## Boron through a narrow slot: why the uptake never becomes steady

A long slot of width $w$ in a reflecting mask holds the silicon surface at boron concentration $C_s$. The silicon is initially free of boron and fills the half-space $y>0$, and the diffusivity $D$ is constant. We want the late-time uptake rate $q(t)$ per unit slot length, for $Dt\gg w^2$.

### Wrong attempt

> **This argument is wrong.** A circular hole of radius $a$ settles to the steady rate $4DaC_s$, a mean flux density of $4DC_s/(\pi a)$. The slot also settles to a steady flux. Setting $a=w/2$ and multiplying the density by $w$ gives
> $$q_{\text{wrong}}=\frac{8}{\pi}DC_s .$$

### The symptom

Use elliptic coordinates, $x+iy=\tfrac{w}{2}\cosh(\mu+i\nu)$ with $\mu\ge0$ and $0\le\nu\le\pi$. The slot is $\mu=0$. The steady field that carries a rate $q$ and grows at most logarithmically is
$$C=C_s-\frac{q}{\pi D}\,\mu,\qquad \mu\to\ln\frac{4r}{w}\quad(r\gg w),$$
where $r$ is the distance from the slot centre. With $q_{\text{wrong}}$, the surface concentration reaches zero at $|x|=\tfrac{w}{2}\cosh(\pi^2/8)$ and is negative beyond. For a slot of 50 nm this point lies 46.6 nm from the centre.

### The faulty line

The fault is "The slot also settles to a steady flux." Around a hole, the steady field falls as $1/r$ and can vanish far away. Around a slot it falls as $-\ln r$, so any steady $q>0$ eventually makes $C$ negative.

### Mended derivation

Take the Laplace transform in time, with variable $s$ and transforms marked by bars. Late times correspond to small $s$, for which $w\ll\sqrt{D/s}$.

**Near the slot**, for $r\ll\sqrt{D/s}$, the field is quasi-steady:
$$\bar C=\frac{C_s}{s}-\frac{\bar q}{\pi D}\,\mu .$$

**Far from it**, for $r\gg w$, the slot acts as a line source:
$$\bar C=\frac{\bar q}{\pi D}K_0\!\left(r\sqrt{s/D}\right),\qquad K_0(z)\to-\ln\frac z2-\gamma\quad(z\to0),$$
where $\gamma$ is Euler's constant.

Equating the two in the overlap $w\ll r\ll\sqrt{D/s}$ cancels $r$:
$$\bar q=\frac{2\pi DC_s}{s\left[\ln\dfrac{64D}{w^2s}-2\gamma\right]} .$$

To return to time $t$, set $L=\ln(64Dt/w^2)-2\gamma$. The bracket is then $L-\ln(st)$. Expand its reciprocal in $1/L$. At time $t$, the inverses of $1/s$, $\ln(st)/s$ and $\ln^2(st)/s$ are $1$, $-\gamma$ and $\gamma^2-\pi^2/6$. Hence
$$\frac{q}{2\pi DC_s}=\frac1L-\frac{\gamma}{L^2}+\frac{\gamma^2-\pi^2/6}{L^3}+\dots$$

With $\Lambda=L+\gamma$, this becomes $1/\Lambda-\pi^2/(6\Lambda^3)+\dots$, so for $\Lambda\gg1$
$$\boxed{q(t)\simeq\frac{2\pi DC_s}{\ln(64Dt/w^2)-\gamma}}$$

The inversion turns the $-2\gamma$ of the transform into $-\gamma$. The rate falls towards zero logarithmically.

### Size of the error

Take $w=$ 50 nm and an anneal of 36000 s, with assumed model values $D=$ 10⁻¹³ cm²/s and $C_s=$ 10¹⁸ cm⁻³.

| Quantity | Value |
|---|---|
| $Dt/w^2$ | 144 |
| $\Lambda$ | 8.55 |
| $q$, mended | 7.35 × 10⁴ cm⁻¹ s⁻¹ |
| $q_{\text{wrong}}$ | 2.55 × 10⁵ cm⁻¹ s⁻¹ |

The wrong rate is too high by a factor $4\Lambda/\pi^2=$ 3.47. This factor grows with time, because $\Lambda$ does. The first term dropped from the mended result would lower $q$ by a fraction $\pi^2/(6\Lambda^2)=$ 0.022.

The plot below shows both rates against time on a logarithmic axis, with $w=$ 50 nm, $D=$ 10⁻¹³ cm²/s and $C_s=$ 10¹⁸ cm⁻³ held fixed. The mended rate keeps falling, ever more slowly, while the wrong one stays constant and lies above it throughout.

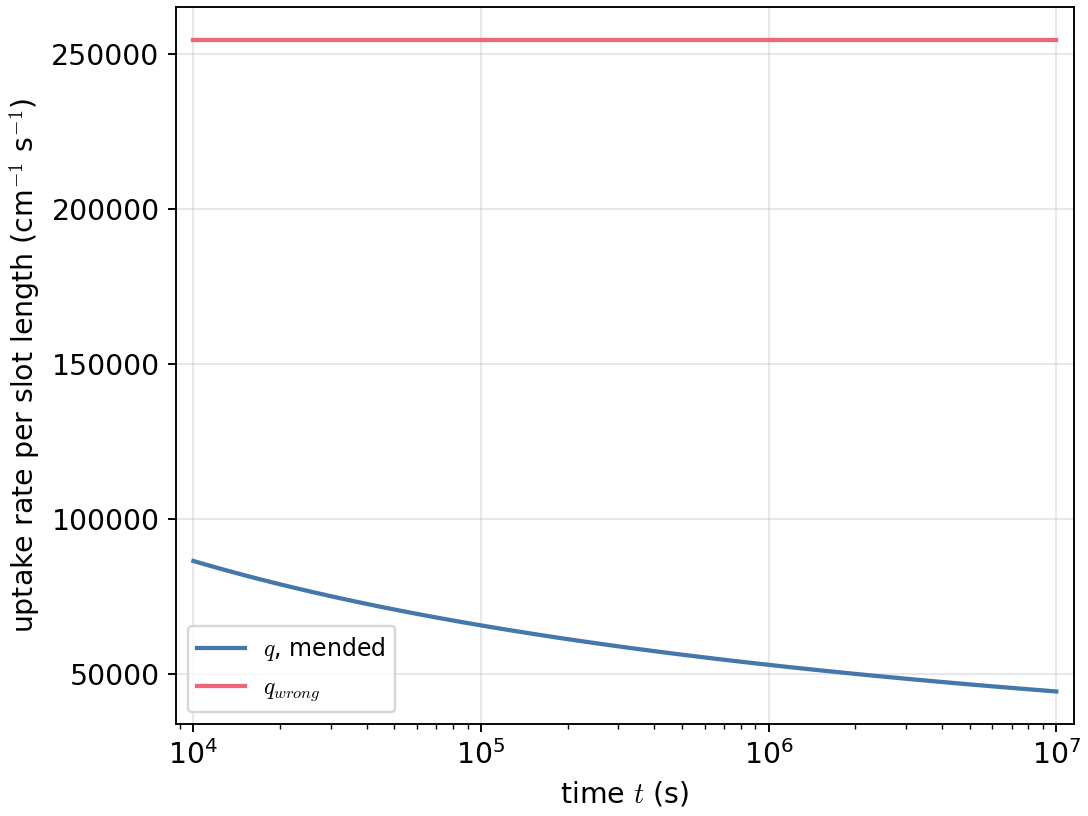

